# Effective screening medium Green's functions

**Problem.** A slab is periodic in $x$ and $y$ and finite in $z$. Derive the Green's function of Poisson's equation when the slab has (a) vacuum on both sides, (b) vacuum below and a metal above, (c) a metal on both sides. Find the terms of zero in-plane wave vector, the induced charge, the energy and, for case (b), the potential of a plane-wave density. Apply the results to a charged Al(001) slab facing one electrode.

## 1. Premises and conventions

**P1. Charge.** The total charge density $\rho(\mathbf r)$, with electrons counted negative, is static and periodic in $\mathbf r_\parallel=(x,y)$ with a cell of area $A$. It vanishes for $|z|>z_0$. It is bounded, apart from possible charged planes of bounded surface density. The net charge per cell, $Q$, need not be zero.

**P2. Screening medium.** On each side of the slab lies either vacuum extending to infinity or an ideal metal electrode. An upper electrode fills $z\ge z_1$ and a lower one fills $z\le -z_1$, with $z_1>z_0$. The electrodes are grounded, so the potential $\phi$ is zero in them and on their surfaces. Everywhere else the permittivity is $\varepsilon_0$.

**P3. Open sides.** The potential has the in-plane periodicity of $\rho$. On a vacuum side it stays bounded as $|z|\to\infty$. No periodicity is imposed along $z$.

**P4. Units.** SI units are used, so $\nabla^2\phi=-\rho/\varepsilon_0$. The factor $1/4\pi\varepsilon_0$ is kept outside the Green's function, which therefore has the same form in Hartree atomic units, where $4\pi\varepsilon_0=1$. An electron has potential energy $-e\phi$, with $e>0$.

We write $z_<=\min(z,z')$ and $z_>=\max(z,z')$. The superscripts vv, vm and mm label cases (a), (b) and (c).

## 2. Reduction to one dimension

By P1 and P3, both $\rho$ and $\phi$ have Fourier series in the two-dimensional reciprocal lattice vectors $\mathbf g$:

$$\rho(\mathbf r)=\sum_{\mathbf g}\rho_{\mathbf g}(z)\,e^{i\mathbf g\cdot\mathbf r_\parallel},\qquad \rho_{\mathbf g}(z)=\frac1A\int_A\rho(\mathbf r)\,e^{-i\mathbf g\cdot\mathbf r_\parallel}\,d^2r_\parallel ,$$

and likewise for $\phi$. The component $\mathbf g=0$ is the planar average, and $\int\rho_0\,dz=Q/A$.

The in-plane Laplacian multiplies each term by $-g^2$, where $g=|\mathbf g|$. The exponentials are orthogonal over the cell, so Poisson's equation separates into

$$\left(\frac{d^2}{dz^2}-g^2\right)\phi_{\mathbf g}(z)=-\frac{\rho_{\mathbf g}(z)}{\varepsilon_0}. \tag{1}$$

The boundary conditions separate too. A function that vanishes on a plane has vanishing Fourier coefficients there, and a bounded function has bounded coefficients. Each $\phi_{\mathbf g}$ is thus zero at an electrode and bounded on a vacuum side.

Define $G_g(z,z')$ as the solution of

$$\left(\frac{\partial^2}{\partial z^2}-g^2\right)G_g(z,z')=-4\pi\,\delta(z-z') \tag{2}$$

that obeys these same conditions in $z$. Then

$$\phi_{\mathbf g}(z)=\frac1{4\pi\varepsilon_0}\int_{-z_0}^{z_0}G_g(z,z')\,\rho_{\mathbf g}(z')\,dz' . \tag{3}$$

Applying the operator of (1) under the integral and using (2) returns $-\rho_{\mathbf g}/\varepsilon_0$. The boundary conditions pass from $G_g$ to $\phi_{\mathbf g}$ because they are linear and homogeneous.

## 3. General solution

For $z\ne z'$, equation (2) is the homogeneous equation $u''=g^2u$. Let $u_L$ be a nonzero solution that meets the lower boundary condition, and $u_R$ a nonzero solution that meets the upper one. Then $G_g$ is proportional to $u_L(z)$ for $z<z'$ and to $u_R(z)$ for $z>z'$.

The function $G_g$ is continuous at $z=z'$, since a step would put a derivative of the delta function on the left of (2). Continuity is met by

$$G_g(z,z')=C\,u_L(z_<)\,u_R(z_>).$$

Integrate (2) over a shrinking interval around $z'$. The term $g^2G_g$ contributes nothing in the limit, which leaves the jump condition

$$\partial_zG_g\big|_{z'+0}-\partial_zG_g\big|_{z'-0}=-4\pi .$$

For the product form the left side equals $C(u_Lu_R'-u_L'u_R)=-Cw$, where

$$w=u_L'u_R-u_Lu_R' .$$

This Wronskian is constant, because $w'=u_L''u_R-u_Lu_R''=g^2u_Lu_R-g^2u_Lu_R=0$. Provided $w\neq0$, we have $C=4\pi/w$ and

$$G_g(z,z')=\frac{4\pi}{w}\,u_L(z_<)\,u_R(z_>). \tag{4}$$

The solution is unique. The difference of two solutions would solve the homogeneous equation with both boundary conditions, so it would be a multiple of $u_L$ and also of $u_R$. For $w\ne0$ these are linearly independent, and the difference is zero. Equation (4) also shows that $G_g$ is real and symmetric in $z$ and $z'$.

## 4. The three geometries for $g>0$

### (a) Vacuum–slab–vacuum

Boundedness selects $u_L=e^{gz}$ and $u_R=e^{-gz}$, for which $w=2g$. Since $z_>-z_<=|z-z'|$, equation (4) gives

$$G^{\rm vv}_g(z,z')=\frac{2\pi}{g}\,e^{-g|z-z'|}. \tag{5}$$

### (b) Vacuum–slab–metal

Keep $u_L=e^{gz}$ and take $u_R=\sinh[g(z_1-z)]$, which vanishes at the electrode. Then

$$w=g\,e^{gz}\big\{\sinh[g(z_1-z)]+\cosh[g(z_1-z)]\big\}=g\,e^{gz_1},$$

and (4) becomes

$$G^{\rm vm}_g=\frac{4\pi}{g}\,e^{-g(z_1-z_<)}\sinh[g(z_1-z_>)].$$

Write the hyperbolic sine as a difference of exponentials and use $z_<+z_>=z+z'$:

$$\boxed{G^{\rm vm}_g(z,z')=\frac{2\pi}{g}\left[e^{-g|z-z'|}-e^{-g(2z_1-z-z')}\right]} \tag{6}$$

This holds for $z,z'\le z_1$. The second term is $-G^{\rm vv}_g(z,2z_1-z')$, the potential of an opposite source at the mirror position $2z_1-z'$.

### (c) Metal–slab–metal

Take $u_L=\sinh[g(z_1+z)]$ and $u_R=\sinh[g(z_1-z)]$. By the addition theorem for the hyperbolic sine,

$$w=g\big\{\cosh[g(z_1+z)]\sinh[g(z_1-z)]+\sinh[g(z_1+z)]\cosh[g(z_1-z)]\big\}=g\sinh(2gz_1).$$

Hence, for $|z|,|z'|\le z_1$,

$$\boxed{G^{\rm mm}_g(z,z')=\frac{4\pi}{g}\,\frac{\sinh[g(z_1+z_<)]\,\sinh[g(z_1-z_>)]}{\sinh(2gz_1)}} \tag{7}$$

To identify the images, apply $2\sinh p\,\sinh q=\cosh(p+q)-\cosh(p-q)$:

$$G^{\rm mm}_g=\frac{2\pi}{g}\,\frac{\cosh[g(2z_1-|z-z'|)]-\cosh[g(z+z')]}{\sinh(2gz_1)} .$$

For $|s|\le4z_1$, summing two geometric series gives

$$\sum_{m=-\infty}^{\infty}e^{-g|s-4mz_1|}=\frac{e^{-g|s|}+e^{-g(4z_1-|s|)}}{1-e^{-4gz_1}}=\frac{\cosh[g(2z_1-|s|)]}{\sinh(2gz_1)} .$$

The choices $s=z-z'$ and $s=z+z'-2z_1$ reproduce the two hyperbolic cosines, so

$$G^{\rm mm}_g=\sum_{m=-\infty}^{\infty}\left[G^{\rm vv}_g(z,z'+4mz_1)-G^{\rm vv}_g(z,2z_1-z'+4mz_1)\right].$$

Two electrodes therefore repeat the source and its opposite mirror image with period $4z_1$.

## 5. The planar average, $g=0$

At $g=0$ the homogeneous solutions are linear in $z$. A bounded linear function is constant, so P3 makes the averaged field vanish on a vacuum side.

**Case (b).** Here $u_L=1$, $u_R=z_1-z$ and $w=1$. Equation (4) gives

$$\boxed{G^{\rm vm}_0(z,z')=4\pi\,(z_1-z_>)} \tag{8}$$

Expanding the exponentials of (6) to first order in $g$ gives $2\pi(2z_1-z-z'-|z-z'|)$. This equals (8), since $z+z'+|z-z'|=2z_>$.

Above all the charge, $z_>=z$ throughout the integral (3), and

$$\phi_0(z)=\frac{Q}{\varepsilon_0A}\,(z_1-z). \tag{9}$$

The averaged field between slab and electrode is thus $Q/\varepsilon_0A$, whatever the distribution of the charge within the slab.

**Case (c).** Here $u_L=z_1+z$, $u_R=z_1-z$ and $w=2z_1$, so

$$\boxed{G^{\rm mm}_0(z,z')=\frac{2\pi\,(z_1+z_<)(z_1-z_>)}{z_1}} \tag{10}$$

This is the limit of (7) as $g\to0$, obtained by replacing each hyperbolic sine by its argument. Both (8) and (10) are finite, and neither required $Q=0$.

**Case (a).** Now $u_L=u_R=1$ and $w=0$, so (4) does not apply. Integrating (1) across the slab gives

$$\phi_0'(+\infty)-\phi_0'(-\infty)=-\frac{Q}{\varepsilon_0A}.$$

P3 sets both slopes to zero and hence requires $Q=0$. For small $g$, equation (5) reads $2\pi/g-2\pi|z-z'|+O(g)$. In (3) the constant $2\pi/g$ multiplies $Q/A$ and drops out for a neutral slab. The remaining kernel, $-2\pi|z-z'|$, satisfies (2). For $Q=0$ it gives a constant potential on each side, and $\phi_0$ is fixed up to an additive constant.

## 6. Charge induced on the electrodes

By Gauss's law, the surface charge of a conductor is $\varepsilon_0$ times the field component along its outward normal. For the upper electrode this normal points along $-z$, so its surface density is $\sigma^+=\varepsilon_0\,\partial_z\phi$ at $z_1$. For the lower electrode, $\sigma^-=-\varepsilon_0\,\partial_z\phi$ at $-z_1$.

In case (b), differentiating (6) or (8) for $z>z'$ gives $\partial_zG_g=-4\pi e^{-g(z_1-z')}$ at $z=z_1$. With (3),

$$\sigma^+_{\mathbf g}=-\int e^{-g(z_1-z')}\rho_{\mathbf g}(z')\,dz' . \tag{11}$$

At $g=0$ this says $A\sigma_0^+=-Q$: the electrode carries the whole countercharge. Each lateral modulation of the density reaches the electrode reduced by the factor $e^{-g(z_1-z')}$.

In case (c), differentiating (7) in the same way gives

$$\sigma^\pm_{\mathbf g}=-\int\frac{\sinh[g(z_1\pm z')]}{\sinh(2gz_1)}\,\rho_{\mathbf g}(z')\,dz' .$$

At $g=0$ the weights become $(z_1\pm z')/2z_1$. They add to one, so the two electrodes together carry $-Q$. In both cases slab and medium form a neutral system, and no compensating background is needed.

## 7. Energy and force

Build up the density as $\lambda\rho$, with $\lambda$ rising from 0 to 1. By linearity the potential is $\lambda\phi$. The induced charge arrives at zero potential and costs no work. The work per cell is therefore $\int_0^1\lambda\,d\lambda\int\rho\phi\,d^3r=\tfrac12\int\rho\phi\,d^3r$.

Insert the Fourier series, use orthogonality and $\rho_{-\mathbf g}=\rho_{\mathbf g}^*$, and substitute (3):

$$U=\frac{A}{8\pi\varepsilon_0}\sum_{\mathbf g}\iint\rho_{\mathbf g}^*(z)\,G_g(z,z')\,\rho_{\mathbf g}(z')\,dz\,dz' . \tag{12}$$

The grounded electrodes also exchange no work with the ground when the slab moves. The force per cell along $z$ is thus minus the derivative of $U$ with respect to a rigid displacement of $\rho$.

## 8. Potential of a plane-wave density

In a supercell of length $2z_0$, write the density on $|z|\le z_0$ as

$$\rho_{\mathbf g}(z)=\sum_nc_{\mathbf gn}\,e^{ikz},\qquad k=\frac{n\pi}{z_0},$$

with integer $n$, and keep it zero outside. For case (b), equation (3) becomes

$$\phi_{\mathbf g}(z)=\frac{1}{4\pi\varepsilon_0}\sum_nc_{\mathbf gn}I_{gn}(z),\qquad I_{gn}(z)=\int_{-z_0}^{z_0}G^{\rm vm}_g(z,z')\,e^{ikz'}dz' .$$

Take $|z|\le z_0$ and $g>0$. Split the direct term of (6) at $z'=z$ and use $e^{\pm ikz_0}=(-1)^n$. The three integrals needed are

$$\int_{-z_0}^{z}e^{-g(z-z')+ikz'}dz'=\frac{e^{ikz}-(-1)^ne^{-g(z_0+z)}}{g+ik},$$

$$\int_{z}^{z_0}e^{-g(z'-z)+ikz'}dz'=\frac{e^{ikz}-(-1)^ne^{-g(z_0-z)}}{g-ik},$$

$$\int_{-z_0}^{z_0}e^{gz'+ikz'}dz'=\frac{2(-1)^n\sinh(gz_0)}{g+ik}.$$

Combining them according to (6) gives

$$I_{gn}=\frac{4\pi e^{ikz}}{g^2+k^2}-\frac{2\pi(-1)^n}{g}\left[\frac{e^{-g(z_0+z)}}{g+ik}+\frac{e^{-g(z_0-z)}}{g-ik}+\frac{2\sinh(gz_0)\,e^{-g(2z_1-z)}}{g+ik}\right].$$

The first term is the solution for a density repeated periodically along $z$. The first two terms in the bracket remove the repeated slabs below and above, and the third adds the image in the electrode.

For $g=0$, splitting the integral of (8) at $z'=z$ gives

$$I_{00}=8\pi z_0z_1-2\pi(z+z_0)^2,$$

$$I_{0n}=\frac{4\pi\,[e^{ikz}-(-1)^n]}{k^2}+\frac{4\pi(-1)^n(z-z_0)}{ik}\qquad(n\ne0).$$

The component $g=k=0$, for which the periodic kernel $4\pi/(g^2+k^2)$ diverges, thus has a finite potential.

## 9. Illustration: a charged Al(001) slab facing one electrode

**Model.** The fcc lattice is given an assumed, round lattice parameter $a$ = 0.4 nm. Its (001) surface cell is a square of side $b=a/\sqrt2$. The cell area is then $A=a^2/2$ = 0.0800 nm², and the shortest nonzero reciprocal vectors have length $g_1=2\pi/b$ = 22.2 nm⁻¹.

The neutral slab is modelled as a frozen, laterally uniform charge distribution below a plane $z=z_s$. An excess charge $Q$ = +0.01 $e$ per cell lies on that plane, at a distance $d=z_1-z_s$ = 0.5 nm from the electrode. Its surface density is taken as

$$\sigma(x,y)=\bar\sigma\,[1+\eta(\cos g_1x+\cos g_1y)],\qquad\bar\sigma=\frac QA,$$

with an assumed corrugation $\eta$ = 0.5. The Fourier coefficients are $\bar\sigma$ at $\mathbf g=0$ and $\eta\bar\sigma/2$ at each of the four vectors $(\pm g_1,0)$ and $(0,\pm g_1)$. All results below belong to this model.

**Potential.** For $z\le z_s$, equation (8) has $z_>=z_s$. The excess charge therefore raises the averaged potential of the whole slab by the constant

$$V_s=\frac{\bar\sigma d}{\varepsilon_0},$$

and the capacitance per area is $\bar\sigma/V_s=\varepsilon_0/d$.

**Fermi level.** For the neutral slab, (9) gives $\phi_0=0$ in the gap, so the vacuum level of the upper face coincides with the zero of potential energy at the electrode. The Fermi level then lies at $-W$, where $W$ is the work function. We take $W$ = 4.31 eV, the compiled value for Al(100) (Tran 2019), a face equivalent to (001) by cubic symmetry. In the model the levels of the frozen slab follow the averaged potential rigidly, so

$$E_F=-W-eV_s .$$

**Energy.** The cross term in (12) between the sheet and the neutral slab vanishes, because the slab is laterally uniform, has zero net charge and sits in the constant averaged potential $V_s$. The energy of the neutral slab does not depend on $d$, since $z_1$ enters (8) as an additive constant.

For the sheet, (8) and (6) give $G_0(z_s,z_s)=4\pi d$ and $G_{g_1}(z_s,z_s)=(2\pi/g_1)(1-e^{-2g_1d})$. By (12) it adds the electrostatic energy $U_0+U_1$, where

$$U_0=\frac{A\bar\sigma^2d}{2\varepsilon_0}=\frac12QV_s,\qquad U_1=\frac{A\eta^2\bar\sigma^2}{4\varepsilon_0g_1}\left(1-e^{-2g_1d}\right).$$

**Induced charge and force.** Equation (11) gives

$$\sigma^+(x,y)=-\bar\sigma\left[1+\eta\,e^{-g_1d}(\cos g_1x+\cos g_1y)\right].$$

Moving the slab towards the electrode decreases $d$, so the attractive force per area is

$$P=\frac1A\frac{\partial(U_0+U_1)}{\partial d}=\frac{\bar\sigma^2}{2\varepsilon_0}\left(1+\eta^2e^{-2g_1d}\right).$$

As a check, the cell average of the electrostatic stress $(\sigma^+)^2/2\varepsilon_0$ on the electrode gives the same expression, because $(\cos g_1x+\cos g_1y)^2$ averages to one.

**Values.**

| Quantity | Symbol | Value |
|---|---|---|
| Mean surface charge | $\bar\sigma$ | 0.0200 C/m² |
| Mean field in the gap | $\bar\sigma/\varepsilon_0$ | 2.26 V/nm |
| Potential shift of the slab | $V_s$ | 1.13 V |
| Capacitance per area | $\varepsilon_0/d$ | 0.0177 F/m² |
| Energy per cell, $g=0$ | $U_0$ | 5.65 meV |
| Energy per cell, $g=g_1$ | $U_1$ | 0.0636 meV |
| Corrugation on the electrode | $\eta e^{-g_1d}$ | 7.50 × 10⁻⁶ |
| Attractive force per area | $P$ | 22.6 MPa |

The electrode carries the countercharge −0.01 $e$ per cell, and the planar average supplies 98.9 % of the added electrostatic energy. Charging moves the Fermi level of the model slab from −4.31 eV to $E_F$ = −5.44 eV, measured from the potential energy of an electron at the electrode surface.

Which Fourier components of the charge feel the electrodes? The figure shows $G_g(z_s,z_s)$ from (5), (6) and (7) against $g$, for a sheet at $z_s=0$ and $z_1=d$ = 0.5 nm. For $g\ll1/d$ the vacuum kernel diverges as $2\pi/g$, while one electrode limits it to $4\pi d$ and two limit it to $2\pi d$; for $g\gg1/d$ the three curves merge, so at $g_1$ = 22.2 nm⁻¹ the corrugation has practically the same energy as in vacuum.

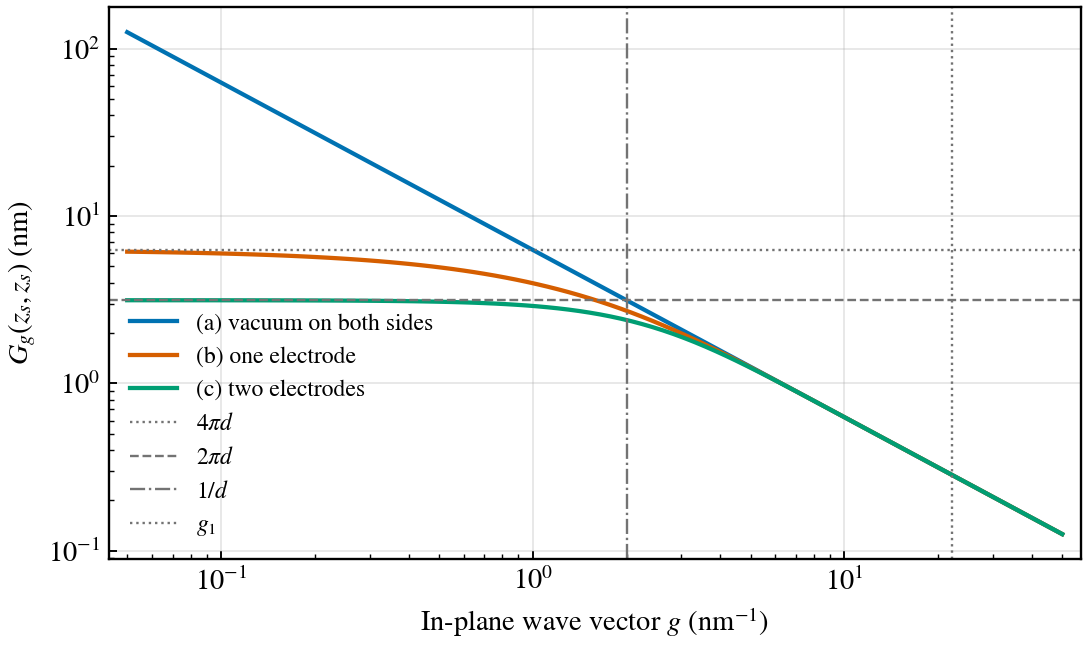

